## Far field of a slab mode and the divergence of a thin guide

The tip of an InGaAsP/InP spot-size converter is modelled as a symmetric slab. A core of thickness $d$ and refractive index $n_1$ fills $|x|<d/2$, and a cladding of index $n_2<n_1$ fills the rest of the half-space $z<0$. The facet is the plane $z=0$, and air fills $z>0$. Nothing depends on $y$. Write

$$\Delta=n_1^2-n_2^2,\qquad k_0=\frac{2\pi}{\lambda},$$

where $\lambda$ is the vacuum wavelength. Fields vary in time as $e^{-i\omega t}$ with $\omega=ck_0$. The mode is the lowest transverse-electric one, with electric field $E(x)e^{i\beta z}$ along $y$. The angle $\theta$ is measured in air from the facet normal, in the $xz$ plane. The far-field intensity $I(\theta)$ is the power per unit angle and per unit length along $y$. The divergence $\Theta$ is the full angle between the two directions in which $I$ has half its peak value.

The field just outside the facet is taken as proportional to the mode profile. Its constant factor is absorbed into $E(x)$. The Fourier transform is

$$\hat E(q)=\int_{-\infty}^{\infty}E(x)\,e^{-iqx}\,dx .$$

The results to be derived are

$$I(\theta)\propto\cos^2\theta\,\bigl|\hat E(k_0\sin\theta)\bigr|^2$$

and, in the limit $d\to0$ at fixed $\lambda$ and $\Delta$,

$$E(x)\to e^{-p|x|},\qquad p=\tfrac12k_0^2\Delta\,d,\qquad \Theta\to2\pi\sqrt{\sqrt2-1}\;\frac{\Delta\,d}{\lambda}.$$

The numerical prefactor of $\Delta\,d/\lambda$ is 4.04, with $\Theta$ in radians.

## First derivation: matched fields and Green's theorem

### The mode

In the slab the profile obeys $E''+(k_0^2n^2-\beta^2)E=0$. Define

$$\kappa^2=k_0^2n_1^2-\beta^2,\qquad p^2=\beta^2-k_0^2n_2^2,\qquad \kappa^2+p^2=k_0^2\Delta .$$

Here $p$ denotes the decay constant at any thickness, and its thin-layer value is to be found. The lowest mode is even. With unit amplitude at the centre it is $\cos\kappa x$ in the core and $A\,e^{-p|x|}$ in the cladding. Continuity of $E$ and $E'$ at $|x|=d/2$ gives

$$A=\cos\!\left(\frac{\kappa d}{2}\right)e^{pd/2},\qquad p=\kappa\tan\frac{\kappa d}{2}.$$

Inserting the second relation into $\kappa^2+p^2=k_0^2\Delta$ yields $\kappa^2=k_0^2\Delta\cos^2(\kappa d/2)$. Therefore

$$p=\frac{\kappa^2}{\kappa}\tan\frac{\kappa d}{2}
=\frac{k_0^2\Delta}{\kappa}\sin\frac{\kappa d}{2}\cos\frac{\kappa d}{2}
=\frac{k_0^2\Delta\,d}{2}\;\frac{\sin\kappa d}{\kappa d}.$$

Since $\kappa d\le k_0d\sqrt\Delta$, the last fraction tends to 1 as $d\to0$. This proves $p\to k_0^2\Delta\,d/2$.

The core must also be shown to leave the transform unchanged in this limit. Replace $\cos\kappa x$ there by $A\,e^{-p|x|}$. Because $\kappa^2d\to2p$, both functions differ from 1 by terms of order $pd$. The replacement acts over a width $d$, so it changes $\hat E$ by order $pd^2$. The transform of the exponential is

$$\int_{-\infty}^{\infty}e^{-p|x|}e^{-iqx}\,dx=\frac{2p}{p^2+q^2}.$$

The relative change is thus of order $d^2(p^2+q^2)$, which vanishes for every $|q|\le k_0$. The constant $A$ tends to 1 and does not affect the shape of the pattern.

### Radiation from the facet

In air the field satisfies $(\nabla^2+k_0^2)E=0$ and is outgoing. Let $R$ be the distance from the observation point $(x,z)$ to a source point $(x',z')$, and $R'$ the distance to the mirror point $(x',-z')$. The function

$$G=\frac i4\left[H_0^{(1)}(k_0R)-H_0^{(1)}(k_0R')\right]$$

satisfies $(\nabla'^2+k_0^2)G=-\delta(x-x')\,\delta(z-z')$ in $z'>0$ and vanishes at $z'=0$. Green's theorem with the outward normal along $-z'$ leaves

$$E(x,z)=\int_{-\infty}^{\infty}E(x')\left.\frac{\partial G}{\partial z'}\right|_{z'=0}dx'.$$

At $z'=0$ the two distances are equal, while $\partial R/\partial z'=-z/R$ and $\partial R'/\partial z'=z/R$. With $dH_0^{(1)}(u)/du=-H_1^{(1)}(u)$ the two terms add:

$$E(x,z)=\frac{ik_0}{2}\int_{-\infty}^{\infty}E(x')\,\frac zR\,H_1^{(1)}(k_0R)\,dx'.$$

Now put $x=r\sin\theta$ and $z=r\cos\theta$, and let $r\to\infty$. In the amplitude, $z/R\to\cos\theta$ and $R\to r$. In the phase, $R\to r-x'\sin\theta$. The large-argument form of the Hankel function is

$$H_1^{(1)}(u)\to\sqrt{\frac{2}{\pi u}}\;e^{i(u-3\pi/4)} .$$

Since $i\,e^{-3\pi i/4}=e^{-i\pi/4}$, the far field is

$$E(r,\theta)\to\sqrt{\frac{k_0}{2\pi r}}\;e^{i(k_0r-\pi/4)}\cos\theta\;\hat E(k_0\sin\theta).$$

The wave is locally plane, so its radial energy flux is $|E|^2/(2\mu_0c)$. Multiplication by $r$ gives the power per unit angle:

$$I(\theta)=\frac{k_0}{4\pi\mu_0c}\,\cos^2\theta\,\bigl|\hat E(k_0\sin\theta)\bigr|^2 .$$

### The half-power angle

Let $a=p/k_0$. For the exponential profile,

$$\frac{I(\theta)}{I(0)}=\cos^2\theta\left(\frac{a^2}{a^2+\sin^2\theta}\right)^2 .$$

This is a squared Lorentzian in $\sin\theta$ multiplied by $\cos^2\theta$. Both factors fall as $|\theta|$ rises from 0 to $\pi/2$, so there is one half-power angle $\theta_h$ on each side. Set $\sin^2\theta_h=a^2w$. The half-power condition becomes

$$2(1-a^2w)=(1+w)^2\quad\Longrightarrow\quad w^2+2(1+a^2)w-1=0 .$$

Its positive root is

$$w=\sqrt{(1+a^2)^2+1}-(1+a^2).$$

Hence $\Theta=2\arcsin(a\sqrt w)$ for the exponential profile. As $a\to0$, $w\to\sqrt2-1$ and

$$\Theta\to2a\sqrt{\sqrt2-1},\qquad a=\frac{k_0\Delta\,d}{2}=\frac{\pi\Delta\,d}{\lambda}.$$

This is the stated divergence. Its growth with $d$ does not depend on dropping the cosine. Rationalising the root gives

$$\sin^2\theta_h=\left[1+\frac1{a^2}+\sqrt{\left(1+\frac1{a^2}\right)^2+\frac1{a^4}}\;\right]^{-1},$$

which increases with $a$, and $a$ is proportional to $d$ in the thin-layer profile.

## Second derivation: an integral equation and a power balance

### The mode in Fourier space

This route obtains the transform without matching fields at the interfaces. Let $\beta^2=k_0^2n_2^2+p^2$ with $p>0$, as required for a guided mode. The wave equation over all $x$ reads

$$E''-p^2E=\begin{cases}-k_0^2\Delta\,E,&|x|<d/2,\\[2pt]0,&|x|>d/2.\end{cases}$$

Its Fourier transform is

$$(q^2+p^2)\,\hat E(q)=k_0^2\Delta\int_{-d/2}^{d/2}E(x)\,e^{-iqx}\,dx .$$

The core acts as a source that drives the transform. For a guided mode $\beta<k_0n_1$, so in the core $E''=-\kappa^2E$ with $0<\kappa^2<k_0^2\Delta$. The quantity $E'^2+\kappa^2E^2$ is constant there. The even mode has $E'(0)=0$, and it follows that $|E(x)|\le|E(0)|$. Taylor's theorem then gives

$$|E(x)-E(0)|\le\tfrac12k_0^2\Delta\,x^2\,|E(0)| .$$

Replacing $E(x)$ by $E(0)$ changes the core integral by at most $k_0^2\Delta\,d^3|E(0)|/24$ for every $q$. Relative to $d\,|E(0)|$ this vanishes as $d\to0$. The leading transform is

$$\hat E(q)=\frac{k_0^2\Delta\,d\,E(0)}{q^2+p^2}\;\frac{\sin(qd/2)}{qd/2}.$$

The constant $p$ follows from demanding that this transform reproduce the field that drives it. At $x=0$ the inverse transform gives

$$E(0)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat E(q)\,dq
=k_0^2\Delta\,d\,E(0)\;\frac{1-e^{-pd/2}}{p^2d}.$$

The integral was evaluated as the mean of $e^{-p|x|}/(2p)$ over the core, because the sine quotient is the transform of a box of width $d$ and unit area. Since $p<k_0\sqrt\Delta$, $pd\to0$ and the last fraction approaches $1/(2p)$. Consistency therefore requires

$$1=\frac{k_0^2\Delta\,d}{2p}\quad\Longrightarrow\quad p=\frac{k_0^2\Delta\,d}{2}.$$

For $|q|\le k_0$ the sine quotient tends to 1. What remains is the Lorentzian

$$\hat E(q)=E(0)\,\frac{2p}{q^2+p^2},$$

whose inverse transform is $E(0)e^{-p|x|}$.

### Power carried by plane waves

The field in air is a sum of plane waves,

$$E(x,z)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat E(q)\,e^{iqx+ik_zz}\,dq,\qquad k_z=\sqrt{k_0^2-q^2},$$

where $k_z$ is positive real for $|q|<k_0$ and positive imaginary for $|q|>k_0$. Faraday's law gives each component the magnetic field $H_x=-k_zE_y/(\omega\mu_0)$. The time-averaged flux along $z$ is $-\tfrac12\mathrm{Re}(E_yH_x^*)$. Integrated over $x$, it contains no products of different $q$, by Parseval's theorem. Components with imaginary $k_z$ contribute no real part. The radiated power per unit length is therefore

$$P=\frac1{4\pi\omega\mu_0}\int_{-k_0}^{k_0}k_z\,|\hat E(q)|^2\,dq .$$

A component with transverse wave number $q=k_0\sin\theta$ carries energy along its wave vector, at angle $\theta$. Far from the facet, the power in an interval $dq$ is found in the corresponding interval $d\theta$. Two factors of $\cos\theta$ enter:

$$k_z=k_0\cos\theta,\qquad dq=k_0\cos\theta\,d\theta .$$

The first is the projection of the energy flux on the facet normal. The second converts transverse wave number into angle. With $\omega=ck_0$,

$$\frac{dP}{d\theta}=\frac{k_0}{4\pi\mu_0c}\,\cos^2\theta\,\bigl|\hat E(k_0\sin\theta)\bigr|^2 ,$$

which agrees with the first derivation, including the prefactor.

### The width in scaled wave number

Put $q=pu$, so that $\sin\theta=(p/k_0)u$. The normalised pattern is

$$\frac{I}{I(0)}=\frac{1-(p/k_0)^2u^2}{(1+u^2)^2}.$$

As $d\to0$, $p/k_0\to0$, and at fixed $u$ the numerator tends to 1. Half power then occurs at $(1+u^2)^2=2$, or $u=\pm\sqrt{\sqrt2-1}$. The angles are small in this limit, so $\sin\theta\to\theta$ and

$$\Theta\to\frac{2p}{k_0}\sqrt{\sqrt2-1}=2\pi\sqrt{\sqrt2-1}\;\frac{\Delta\,d}{\lambda}.$$

## What each route assumes

**Both routes** assume a lossless, symmetric slab with unbounded cladding, a transverse-electric mode, and an electric field on the air side of the facet proportional to the mode profile. The thin-layer result also requires $d\to0$ at fixed $\lambda$ and $\Delta$.

**The first route** assumes an outgoing field in the air half-space and uses its value at a distant point. The phase expansion omits the term $k_0x'^2\cos^2\theta/(2r)$. With $x'$ of order $1/p$, this requires $r\gg k_0/p^2$. The mode enters through the two interface conditions.

**The second route** assumes that $E$ and $E'$ are continuous when it writes one wave equation over all $x$. It requires self-consistency at the centre in place of an eigenvalue equation at the interfaces. Its radiation step uses total power and the direction of energy transport, so it gives the angular power but not the phase of the far field.

The factor $\cos^2\theta$ depends on which facet field is prescribed. Suppose that the tangential magnetic field $H_x$, instead of $E_y$, has the mode profile. Then $k_z\hat E(q)$ is proportional to the transform of that profile, and the two cosines in $dP/d\theta$ cancel. The limiting divergence is unchanged, because the cosine tends to 1 throughout the half-power range as $p/k_0\to0$.

## Divergence of a model converter tip

Take $\lambda=$ 1550 nm. The photon energy, 0.800 eV, is below the InP band gap of 1.35 eV at 300 K (compiled value, Wing 2021), and the cladding index is taken as real. The model uses an assumed contrast $\Delta=$ 1.2 and three assumed core thicknesses.

The table compares the limiting formula with a numerical solution for the slab at finite thickness. The numerical solution keeps the sinusoidal core field, the eigenvalue equation and the factor $\cos^2\theta$. The length $1/p$ is computed from $p=k_0^2\Delta\,d/2$.

| $d$ (nm) | $1/p$ (µm) | $\Theta$, limiting formula (degrees) | $\Theta$, finite slab (degrees) |
|---|---|---|---|
| 30 | 3.38 | 5.38 | 5.36 |
| 50 | 2.03 | 8.97 | 8.86 |
| 80 | 1.27 | 14.4 | 13.9 |

The limiting formula exceeds the finite-slab value by 0.45 percent at the smallest thickness and by 3.1 percent at the largest. For the middle thickness, the far-zone length $k_0/p^2$ is 16.7 µm.

The finite-slab divergence follows the straight line of the limiting formula for thin cores and falls increasingly below it as the core thickens. Both are plotted against $d$ at fixed $\lambda=$ 1550 nm and $\Delta=$ 1.2.

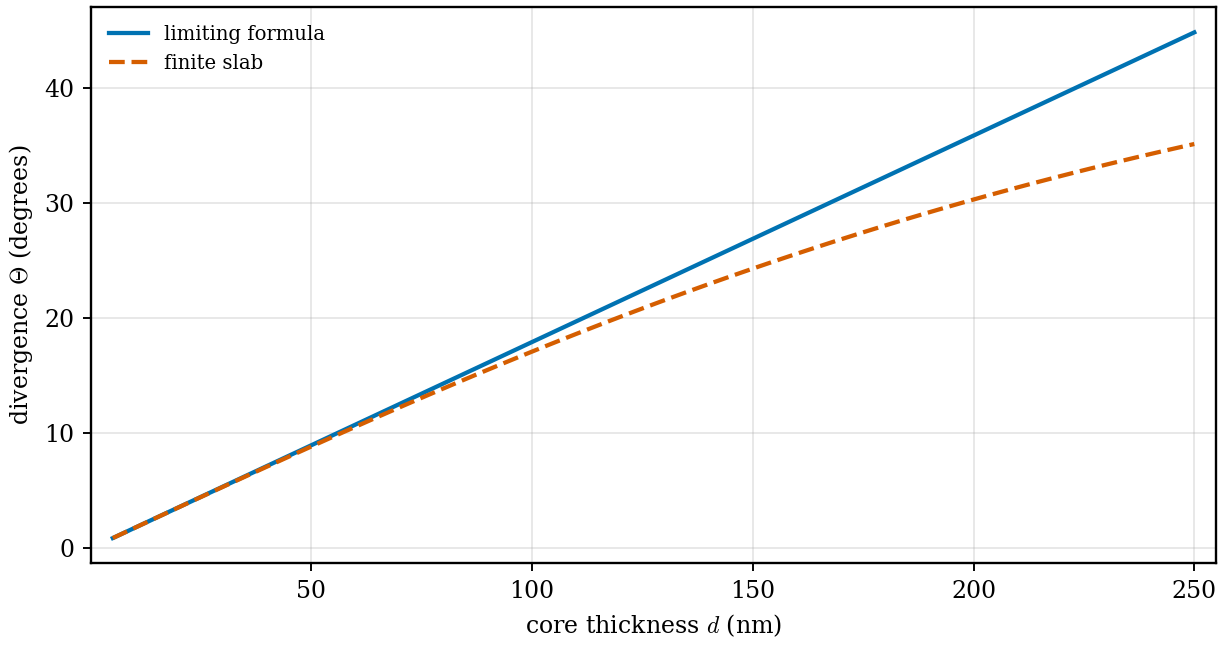

The growth of $\Theta$ with $d$ reflects the changing mode size. A thinner core binds the field less strongly, the profile spreads, and its transform narrows. The near-field intensity $e^{-2p|x|}$ has full width $s=(\ln2)/p$ at half maximum. Multiplication by the limiting divergence gives

$$s\,\Theta=\frac{\ln2}{\pi}\sqrt{\sqrt2-1}\;\lambda .$$

The product is 0.142 wavelengths and contains neither $d$ nor $\Delta$. In the thin-layer limit, halving the core thickness therefore doubles the spot width and halves the divergence.